\section*{Critical width of a dielectric mask stripe between growing windows}

A silicon nitride stripe separates two windows in which silicon grows. Adatoms that land on the stripe wander until they leave the surface or reach a window. The wider the stripe, the more adatoms collect at its centre. This guide derives the width at which their density reaches a nucleation threshold. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The stripe is flat, uniform and infinitely long, with width $L$. The coordinate $x$ runs across it, with $x=0$ at the centre and the window edges at $x=\pm L/2$. The adatom density $n$ is a number per unit area. The model rests on five premises.

\begin{enumerate}
\item Adatoms appear on the nitride at a uniform rate $F$ per unit area and time.
\item Each adatom is lost from the nitride surface, by desorption or etching, at the rate $1/\tau$. The loss per unit area and time is therefore $n/\tau$.
\item Adatoms diffuse by Fick's law with a constant coefficient $D$. Their current per unit length of edge, counted positive towards $+x$, is $J=-D\,dn/dx$.
\item The windows are perfect sinks: $n=0$ at $x=\pm L/2$.
\item The density is steady, and nuclei consume no adatoms. The stripe is called selective if $n<n_c$ everywhere on it, where $n_c$ is a fixed threshold density.
\end{enumerate}

The quantities $F$, $\tau$, $D$ and $n_c$ are positive and do not depend on $L$. Since the density is fixed at zero on both edges, neighbouring stripes do not enter the problem, and one stripe can be treated by itself.

\subsection*{2. The balance equation}

\textbf{Predict.} Consider the strip between $x$ and $x+dx$. Which four terms must add up to zero in the steady state?

Per unit length of stripe, the current brings in $J(x)$ and carries away $J(x+dx)$. Deposition adds $F\,dx$, and surface loss removes $(n/\tau)\,dx$. Hence
\begin{equation}
J(x)-J(x+dx)+F\,dx-\frac{n}{\tau}\,dx=0 .
\end{equation}
Divide by $dx$, let $dx\to0$, and insert Fick's law:
\begin{equation}
D\,\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0 .
\label{eq:balance}
\end{equation}
Multiplication by $\tau$ shows that $D$ and $\tau$ combine into one length:
\begin{equation}
\lambda^2\frac{d^2n}{dx^2}-n+F\tau=0,\qquad \lambda=\sqrt{D\tau}.
\label{eq:scaled}
\end{equation}

\subsection*{3. The density profile}

\textbf{Predict.} What uniform density would satisfy equation~(\ref{eq:scaled}), and why can it not be the solution here?

A uniform density has no second derivative, so it must equal $F\tau$. This violates $n=0$ at the edges. Measure the shortfall from that value by setting $u=F\tau-n$. Then $d^2u/dx^2=-d^2n/dx^2$, and equation~(\ref{eq:scaled}) becomes
\begin{equation}
\lambda^2\frac{d^2u}{dx^2}=u .
\end{equation}
The functions $\cosh(x/\lambda)$ and $\sinh(x/\lambda)$ are two independent solutions of this linear second-order equation, so its general solution is
\begin{equation}
u=A\cosh\frac{x}{\lambda}+B\sinh\frac{x}{\lambda}.
\end{equation}
The sinks require $u=F\tau$ at both edges:
\begin{equation}
A\cosh\frac{L}{2\lambda}\pm B\sinh\frac{L}{2\lambda}=F\tau .
\end{equation}
Subtracting the two conditions gives $2B\sinh(L/2\lambda)=0$. Since $L>0$, the hyperbolic sine is not zero, and $B=0$. Either condition then gives $A=F\tau/\cosh(L/2\lambda)$. Therefore
\begin{equation}
n(x)=F\tau\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right].
\label{eq:profile}
\end{equation}

\subsection*{4. A check by counting adatoms}

\textbf{Predict.} How many adatoms per unit time and length must the two windows and the surface loss remove together?

They must remove everything that is deposited, $FL$. The slope of the profile at the right edge gives the current into the right window. By symmetry the left window receives the same amount, so the two together collect
\begin{equation}
-2D\left.\frac{dn}{dx}\right|_{L/2}
=\frac{2DF\tau}{\lambda}\tanh\frac{L}{2\lambda}
=2F\lambda\tanh\frac{L}{2\lambda},
\label{eq:collected}
\end{equation}
where $D\tau=\lambda^2$ was used. The surface loss is
\begin{equation}
\int_{-L/2}^{L/2}\frac{n}{\tau}\,dx
=F\left[L-2\lambda\tanh\frac{L}{2\lambda}\right].
\end{equation}
The sum is $FL$, as required. Dividing equation~(\ref{eq:collected}) by $FL$ gives the fraction of deposited adatoms that the windows collect:
\begin{equation}
\eta=\frac{\tanh(L/2\lambda)}{L/2\lambda}.
\label{eq:fraction}
\end{equation}

\subsection*{5. The peak density}

\textbf{Predict.} Where is the density largest, and does the peak rise without bound as the stripe widens?

In equation~(\ref{eq:profile}) the subtracted term is smallest where $\cosh(x/\lambda)$ is smallest. That happens at $x=0$, where the hyperbolic cosine equals 1. The peak density is thus
\begin{equation}
n_{\max}=F\tau\left[1-\frac{1}{\cosh(L/2\lambda)}\right].
\label{eq:peak}
\end{equation}
For positive arguments the hyperbolic cosine increases strictly and without bound. The peak therefore rises strictly with $L$ and tends to $F\tau$, but stays below it at every finite width.

\subsection*{6. The critical width}

Compare the threshold with the limiting density by defining
\begin{equation}
r=\frac{n_c}{F\tau}.
\end{equation}

\textbf{Predict.} What happens to the critical width if $r\ge1$?

In that case $n_{\max}<F\tau\le n_c$ for every finite $L$. The stripe is selective at any width, and there is no critical width.

Now take $0<r<1$. The stripe is selective if its peak density lies below $n_c$, because the density elsewhere is no larger. Equation~(\ref{eq:peak}) turns this condition into
\begin{equation}
1-\frac{1}{\cosh(L/2\lambda)}<r
\quad\Longleftrightarrow\quad
\frac{1}{\cosh(L/2\lambda)}>1-r .
\end{equation}
Both sides of the last inequality are positive, so taking reciprocals reverses it:
\begin{equation}
\cosh\frac{L}{2\lambda}<\frac{1}{1-r}.
\end{equation}
The hyperbolic cosine increases strictly for non-negative arguments. Its inverse on that range, the non-negative branch of $\operatorname{arccosh}$, therefore preserves the inequality. The result is
\begin{equation}
L<L_c,\qquad
L_c=2\lambda\,\operatorname{arccosh}\!\left[\frac{1}{1-n_c/(F\tau)}\right].
\label{eq:critical}
\end{equation}
At $L=L_c$ the peak equals $n_c$, and the strict criterion is no longer met.

A logarithm gives the same width. Put $y=1/(1-r)$ and $z=e^{L_c/2\lambda}$. Then $\cosh(L_c/2\lambda)=y$ reads $z+1/z=2y$, or $z^2-2yz+1=0$. The two roots have product 1, and the positive exponent belongs to the larger one, $z=y+\sqrt{y^2-1}$. Since $y^2-1=r(2-r)/(1-r)^2$,
\begin{equation}
L_c=2\lambda\ln\frac{1+\sqrt{r(2-r)}}{1-r}.
\label{eq:log}
\end{equation}

\textbf{Predict.} Suppose $F$ is raised while $D$, $\tau$ and $n_c$ stay fixed. Does the permitted stripe become wider or narrower?

A larger $F$ lowers $r$ and hence $1/(1-r)$. Because $\operatorname{arccosh}$ is an increasing function, $L_c$ shrinks.

\subsection*{7. A bound that needs no lifetime}

\textbf{Predict.} If surface loss is left out of the balance, will the estimated critical width be too large or too small?

The profile is even in $x$, so its slope vanishes at the centre. Integrating equation~(\ref{eq:balance}) from the centre to $x$ gives
\begin{equation}
\frac{dn}{dx}=-\frac{1}{D}\int_0^x\left[F-\frac{n(s)}{\tau}\right]ds .
\end{equation}
Integrate again from the centre to the edge, where $n=0$:
\begin{equation}
n_{\max}=\frac1D\int_0^{L/2}\!\int_0^x\left[F-\frac{n(s)}{\tau}\right]ds\,dx .
\label{eq:double}
\end{equation}
Inside the stripe $\cosh(x/\lambda)<\cosh(L/2\lambda)$, so equation~(\ref{eq:profile}) gives $n>0$. Dropping the loss term therefore increases the integral:
\begin{equation}
n_{\max}<\frac{F}{D}\int_0^{L/2}x\,dx=\frac{FL^2}{8D}.
\end{equation}
The right side equals $n_c$ at the width
\begin{equation}
L_0=\sqrt{\frac{8Dn_c}{F}}=2\lambda\sqrt{2r}.
\label{eq:bound}
\end{equation}
At $L=L_0$ the true peak is thus still below $n_c$, which means $L_0<L_c$. The estimate without loss is too small, and every stripe with $L\le L_0$ is selective within the model.

The plot below shows $L_c$ and $L_0$, both in units of $\lambda$, against the threshold ratio $r$. The two widths nearly coincide at small $r$, but they separate as $r$ grows, and $L_c$ climbs steeply as $r$ approaches 1 while $L_0$ rises only slowly.

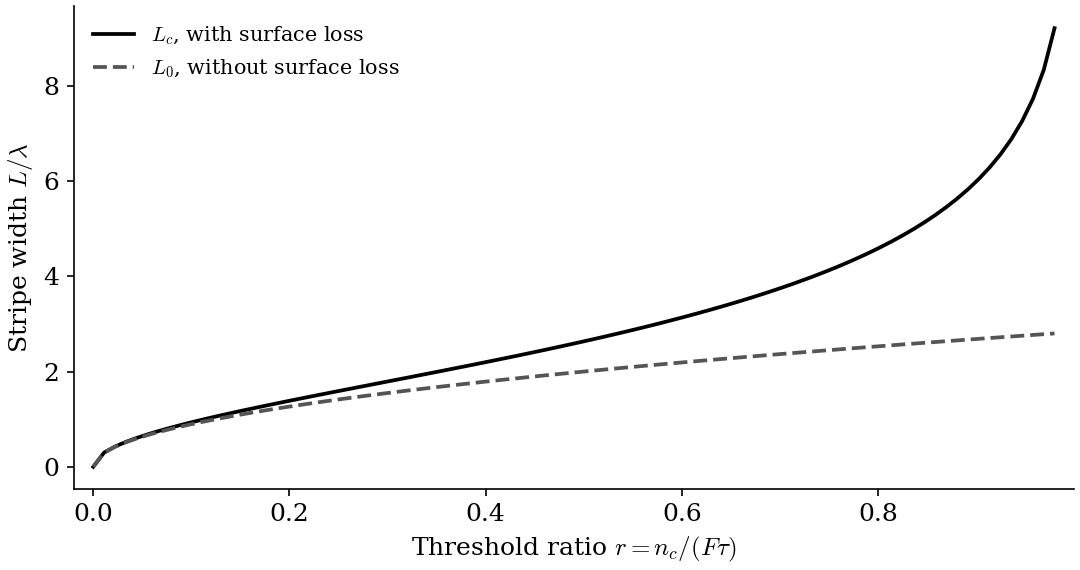

\subsection*{8. Numerical illustration: nitride stripes between silicon windows}

Consider Si$_3$N$_4$ stripes between Si windows with a given diffusion length $\lambda=30$~nm. The remaining parameters are assumed: a lifetime $\tau=2$~s, a deposition rate $F=0.02$~nm$^{-2}$\,s$^{-1}$ and a threshold density $n_c=0.024$~nm$^{-2}$. The widths found below are therefore results of this model system.

The definition of $\lambda$ fixes the diffusion coefficient at $D=\lambda^2/\tau=450$~nm$^2$\,s$^{-1}$. The limiting density is $F\tau=0.0400$~nm$^{-2}$, which gives $r=0.600$. This is less than 1, so a critical width exists.

\textbf{Predict.} Will it be smaller or larger than $2\lambda=60$~nm?

Equation~(\ref{eq:critical}) gives
\begin{equation}
L_c=2\times 30\ \text{nm}\times\operatorname{arccosh}(2.50)
=94.0\ \text{nm},
\end{equation}
which is larger than $2\lambda$. The bound without surface loss, equation~(\ref{eq:bound}), is $L_0=65.7$~nm and lies below $L_c$, as derived.

Two trial widths show the threshold being crossed. Equation~(\ref{eq:peak}) gives the following peak densities.

\begin{center}
\begin{tabular}{ccc}
Width (nm) & Peak density (nm$^{-2}$) & Selective in the model? \\
\hline
80 & 0.0203 & yes \\
110 & 0.0275 & no
\end{tabular}
\end{center}

At the critical width itself, equation~(\ref{eq:fraction}) gives $\eta=0.585$ for the fraction of deposited adatoms collected by the windows. The remaining fraction, 0.415, is lost from the nitride surface. For the assumed parameters, a stripe is selective if it is narrower than 94.0~nm.